# Band-edge diamagnetism of two-band Dirac models: comments on limits and scaling

**Statement.** A two-dimensional Dirac flavour with velocity $v$ and gap $2\Delta$ has, at zero temperature,

$$\frac MB=-\frac{e^2v^2}{12\pi\Delta}\ \ (|\mu|<\Delta),\qquad \frac MB=0\ \ (|\mu|>\Delta).$$

A four-component valley in three dimensions has

$$\frac MB=-\frac{e^2v}{6\pi^2\hbar}\ln\frac{2\Lambda}{\Delta}\ \ (|\mu|<\Delta),$$

and in the band $\Delta$ is replaced by $|\mu|+\sqrt{\mu^2-\Delta^2}$.

**Conventions.** SI units are used, and the electron charge is $-e$ with $e>0$. $M$ is the orbital moment along $B$ per area (2D) or per volume (3D), taken at fixed chemical potential $\mu$ measured from midgap. The electrons are free of interactions and disorder, and the Zeeman energy of the true spin is left out. $M/B$ means the limit $B\to0$ unless a finite field is named.

## Comment 1. On "$e^2v^2/\Delta$": why there is no $\hbar$

The field enters through the product $eB$, so the $B^2$ term of the grand potential carries $e^2$. In 2D the remaining factor has the unit $\mathrm{m^2\,s^{-2}\,J^{-1}}$. Writing it as $\hbar^a v^b\Delta^c$ gives $b=2$, $a=0$, $c=-1$. Hence

$$\frac MB=-\frac{e^2v^2}{12\pi\Delta}\,F\!\left(\frac{\mu}{\Delta},\frac{k_BT}{\Delta}\right).$$

In 3D the unit is $\mathrm{m\,s^{-2}\,J^{-1}}$, which gives $b=1$, $a=-1$, $c=0$. The prefactor $e^2v/\hbar$ then contains no energy, and at $T=0$ in the gap $\Delta$ can enter through the ratio $\Lambda/\Delta$ to a cut-off energy $\Lambda$.

## Comment 2. On "per flavour": the unpaired level

With $\varepsilon_B=v\sqrt{2e\hbar B}$, the Landau levels are $\pm E_n$, where $E_n=\sqrt{\Delta^2+\varepsilon_B^2n}$ and $n\ge1$, plus one level at $-\Delta$ or $+\Delta$. The sign differs between the two valleys of a time-reversed pair. Each level holds $eB/h$ states per area.

"Per flavour" means half of the pair. The unpaired levels then count as $\pm E_0$ with weight one half. The difference between one valley and this average is linear in $B$ and cancels in the pair.

## Comment 3. On the missing derivation: one slope gives every temperature

Adding the contributions of $+E$ and $-E$ gives, per flavour,

$$\Omega=-\frac{eB}{h}\sum_{n\ge0}{}'\,\left[\mu+G(E_n)\right],\qquad G(E)=k_BT\ln\!\left[2\cosh\frac{E}{k_BT}+2\cosh\frac{\mu}{k_BT}\right],$$

where the prime halves the term $n=0$. A smooth cut-off in energy, moved to infinity at the end, makes the sum finite. The Euler–Maclaurin formula then reads, with $f(n)=G(E_n)$,

$$\sum{}'f=\int_0^\infty f\,dn-\frac{f'(0)}{12}+\frac{f'''(0)}{30\cdot4!}-\dots$$

Since $dn=d(E^2)/\varepsilon_B^2$ and $\varepsilon_B^2\propto B$, the integral times $B$ is independent of $B$. The constant $\mu$ has no slope and drops out too. The slope of $G$ leaves

$$\frac MB=-\frac{e^2v^2}{12\pi\Delta}\,F,\qquad F=\frac{\sinh(\Delta/k_BT)}{\cosh(\Delta/k_BT)+\cosh(\mu/k_BT)}.$$

Here $B\to0$ is taken at fixed $T>0$. Letting $T\to0$ afterwards gives the 2D statement.

## Comment 4. On "inside" and "outside": the cold regime

$F$ is the difference of the Fermi functions at $-\Delta$ and $+\Delta$. For distances from the edge large compared with $k_BT$, its leading forms for $\mu\geq0$ are:

- in the gap, $F\simeq1-e^{-(\Delta-\mu)/k_BT}-e^{-(\Delta+\mu)/k_BT}$;
- in the band, $F\simeq e^{-(\mu-\Delta)/k_BT}-e^{-(\mu+\Delta)/k_BT}$;
- at the edge $\mu=\Delta$, $F=\tfrac12\tanh(\Delta/k_BT)$, which tends to one half.

The step is thus smeared over a few $k_BT$.

The factor $F$ is plotted against $\mu$ for an assumed $\Delta$ of 5 meV, at temperatures from 4 K to 77 K. The coldest curve is nearly a box between the two band edges. With rising temperature the steps spread out and the plateau turns into a lower, broader peak.

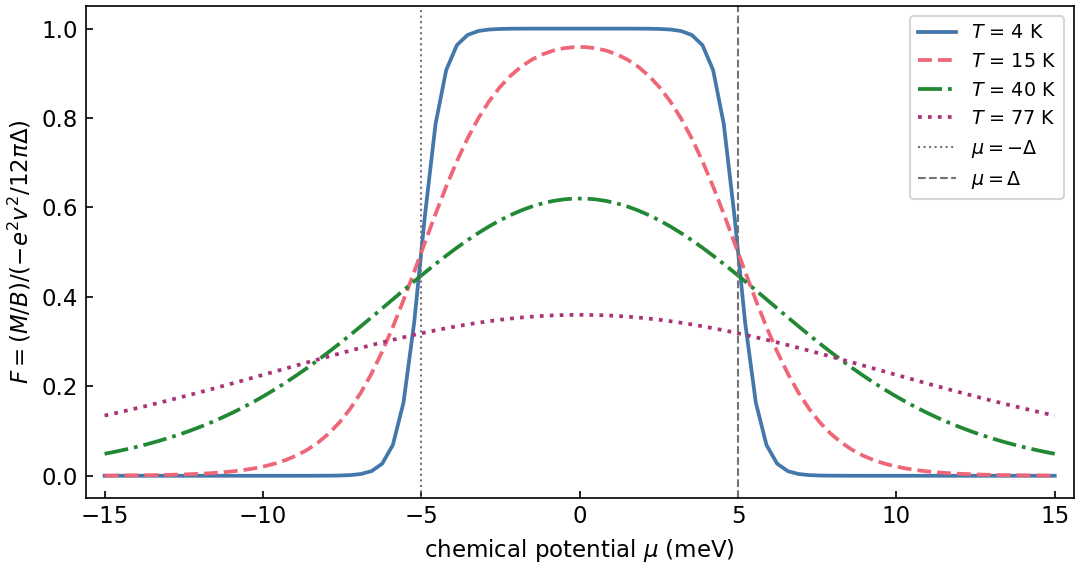

## Comment 5. On the jump: Pauli plus Landau

Near the edge $E\simeq\Delta+p^2/2m^*$ with $m^*=\Delta/v^2$. The levels $\Delta+\hbar\omega_cn$, with $\omega_c=eB/m^*$, are those of an ordinary particle, $\hbar\omega_c(n+\tfrac12)$, shifted by a moment $\pm e\hbar/2m^*$. The sign changes with the valley. The density of states per flavour is $m^*/2\pi\hbar^2$, so

$$\chi_P=\left(\frac{e\hbar}{2m^*}\right)^2\frac{m^*}{2\pi\hbar^2}=\frac{e^2v^2}{8\pi\Delta},\qquad \chi_L=-\frac{\chi_P}{3}.$$

Their sum is $+e^2v^2/12\pi\Delta$. It cancels the gap value.

## Comment 6. On $\Delta\to0$: a delta function with a thermal width

At $T=0$ the response is a box in $\mu$ of width $2\Delta$ and height proportional to $1/\Delta$. Its area, $-e^2v^2/6\pi$, does not depend on $\Delta$, so the box tends to

$$\frac MB\to-\frac{e^2v^2}{6\pi}\,\delta(\mu).$$

Temperature folds this with the derivative of the Fermi function:

$$\frac MB=-\frac{e^2v^2}{24\pi k_BT}\,\mathrm{sech}^2\frac{\mu}{2k_BT}.$$

The area is unchanged. The full width at half maximum is $4\,\mathrm{arcosh}(\sqrt2)\,k_BT$, or 3.53 $k_BT$. For $|\mu|\gg k_BT$ the factor $\mathrm{sech}^2$ becomes $4e^{-|\mu|/k_BT}\left(1-2e^{-|\mu|/k_BT}\right)$.

A small gap multiplies the gapless result by

$$1+\left(\frac{\Delta}{k_BT}\right)^2\left[\frac16-\frac14\,\mathrm{sech}^2\frac{\mu}{2k_BT}\right].$$

At $\mu=0$ the correction is $-\Delta^2/12(k_BT)^2$. It changes sign at $|\mu|$ equal to 1.32 $k_BT$: the gap lowers the peak and raises the flanks.

## Comment 7. On "where" the crossover lies: height and width differ

At $\mu=0$, $F=\tanh(\Delta/2k_BT)$. The cold height $1/\Delta$ and the hot height $1/2k_BT$ meet at $\Delta=2k_BT$.

The width gives another mark. Variances add under folding; the box contributes $\Delta^2/3$ and the thermal kernel $\pi^2(k_BT)^2/3$. These are equal at $\Delta=\pi k_BT$.

## Comment 8. On "$M/B$": how small the field must be

For a gap at $T=0$ and $|\mu|<\Delta$, $f(n)=E_n$. The third derivative in Comment 3 gives

$$\frac MB=-\frac{e^2v^2}{12\pi\Delta}\left[1-\frac{\varepsilon_B^4}{40\Delta^4}+\dots\right].$$

For $\varepsilon_B\gg\Delta$ the cut-off sum of $\sqrt n$, less its integral, is $\zeta(-\tfrac12)$, with $|\zeta(-\tfrac12)|$ = 0.208. The half-weighted zero level adds $\Delta/2$, and

$$M\simeq\frac eh\left[-\frac32\left|\zeta(-\tfrac12)\right|\varepsilon_B+\frac\Delta2\right].$$

Thus $M/B\propto B^{-1/2}$ at leading order. The two leading laws meet at $\varepsilon_B=18|\zeta(-\tfrac12)|\Delta$.

For the gapless case at $\mu=0$, put $\theta=k_BT/\varepsilon_B$. The field-dependent part of $\Omega$ per flavour is $-(eB/h)\,\varepsilon_B\,S(\theta)$ with

$$S=\zeta(-\tfrac12)+\theta\ln2+2\theta\sum_{n\ge1}\ln\!\left(1+e^{-\sqrt n/\theta}\right)-3\zeta(3)\theta^3.$$

The last term is the subtracted thermal integral. In weak fields the Euler–Maclaurin series gives

$$\frac MB=-\frac{e^2v^2}{24\pi k_BT}\left[1-2\left(\frac{\varepsilon_B^2}{60(k_BT)^2}\right)^2+\dots\right].$$

In strong fields the sum over $n\ge1$ is exponentially small, and

$$M\simeq\frac eh\left[-\frac32\left|\zeta(-\tfrac12)\right|\varepsilon_B+k_BT\ln2\right].$$

The second term is the entropy of the half-filled zero level. The leading laws meet at $\varepsilon_B=36|\zeta(-\tfrac12)|k_BT$, so the crossover field grows as $T^2$.

## Comment 9. On size: a graphene-type sheet

Take a gapless model sheet with four flavours, two valleys times two spins, and an assumed velocity of 10⁶ m/s. The peak is four times the value per flavour, and $B_\times$ is the crossover field of Comment 8.

| $T$ (K) | $k_BT$ (meV) | $M/B$ at $\mu=0$ (A/T) | full width in $\mu$ (meV) | $B_\times$ (T) |
|---|---|---|---|---|
| 4 | 0.345 | −2.47 × 10⁻⁵ | 1.22 | 0.00506 |
| 77 | 6.64 | −1.28 × 10⁻⁶ | 23.4 | 1.87 |
| 300 | 25.9 | −3.29 × 10⁻⁷ | 91.1 | 28.4 |

**Field.** At 1 T, $\varepsilon_B$ is 36.3 meV. At 300 K the weak-field correction lowers $|M/B|$ by 0.22 %. At 4 K the same field lies above the crossover. The strong-field law gives $M$ = −1.72 × 10⁻⁶ A, and the linear law would overstate the magnitude by a factor of 14.4.

**Doping.** At $\mu$ = 50 meV the response falls to 0.441 of its peak at 300 K, and to 0.00213 at 77 K.

**Gap.** An assumed $\Delta$ of 5 meV puts the height crossover at 29.0 K. At 300 K it lowers the peak by 0.31 %. At 4 K the peak is 0.138 of the gapless one.

## Comment 10. On "integrating over $k_z$": where the logarithm starts and stops

For each $k_z$ a four-component valley is a pair of 2D flavours with half-gap $\Delta_z=\sqrt{\Delta^2+\hbar^2v^2k_z^2}$. With the cut-off $\hbar v|k_z|<\Lambda$ and $\mu$ in the gap at $T=0$,

$$\frac MB=-2\int\frac{dk_z}{2\pi}\,\frac{e^2v^2}{12\pi\Delta_z}=-\frac{e^2v}{6\pi^2\hbar}\,\mathrm{arsinh}\frac\Lambda\Delta.$$

For $\Lambda\gg\Delta$, $\mathrm{arsinh}(\Lambda/\Delta)\simeq\ln(2\Lambda/\Delta)+\Delta^2/4\Lambda^2$. Rescaling $\Lambda$ adds a constant to the logarithm, so differences between two values of $\mu$ or $\Delta$ are free of the cut-off at leading order.

In the band, slices with $\Delta_z<|\mu|$ give zero. The integral then starts at $\hbar v|k_z|=\sqrt{\mu^2-\Delta^2}$, which produces the stated replacement. Its limits are:

- just above the edge, with $|\mu|=\Delta+\delta$, the logarithm falls by $\sqrt{2\delta/\Delta}$: the 2D jump has become a square-root cusp;
- for $|\mu|\gg\Delta$, the logarithm is $\ln(\Lambda/|\mu|)+\Delta^2/4\mu^2$, and the gap drops out at leading order.

At $\mu=0$, $\Delta\to0$ and $k_BT\ll\Lambda$, the thermal factor of Comment 7 gives

$$\int_0^\Lambda\frac{d\epsilon}{\epsilon}\tanh\frac{\epsilon}{2k_BT}\simeq\ln\frac{2\Lambda e^{\gamma}}{\pi k_BT},$$

with Euler's constant $\gamma$. Temperature therefore acts as an effective half-gap $\pi e^{-\gamma}k_BT$, or 1.76 $k_BT$. The crossover in 3D lies where this equals $\Delta$. The $1/T$ peak of the 2D sheet is replaced by a logarithm of $T$.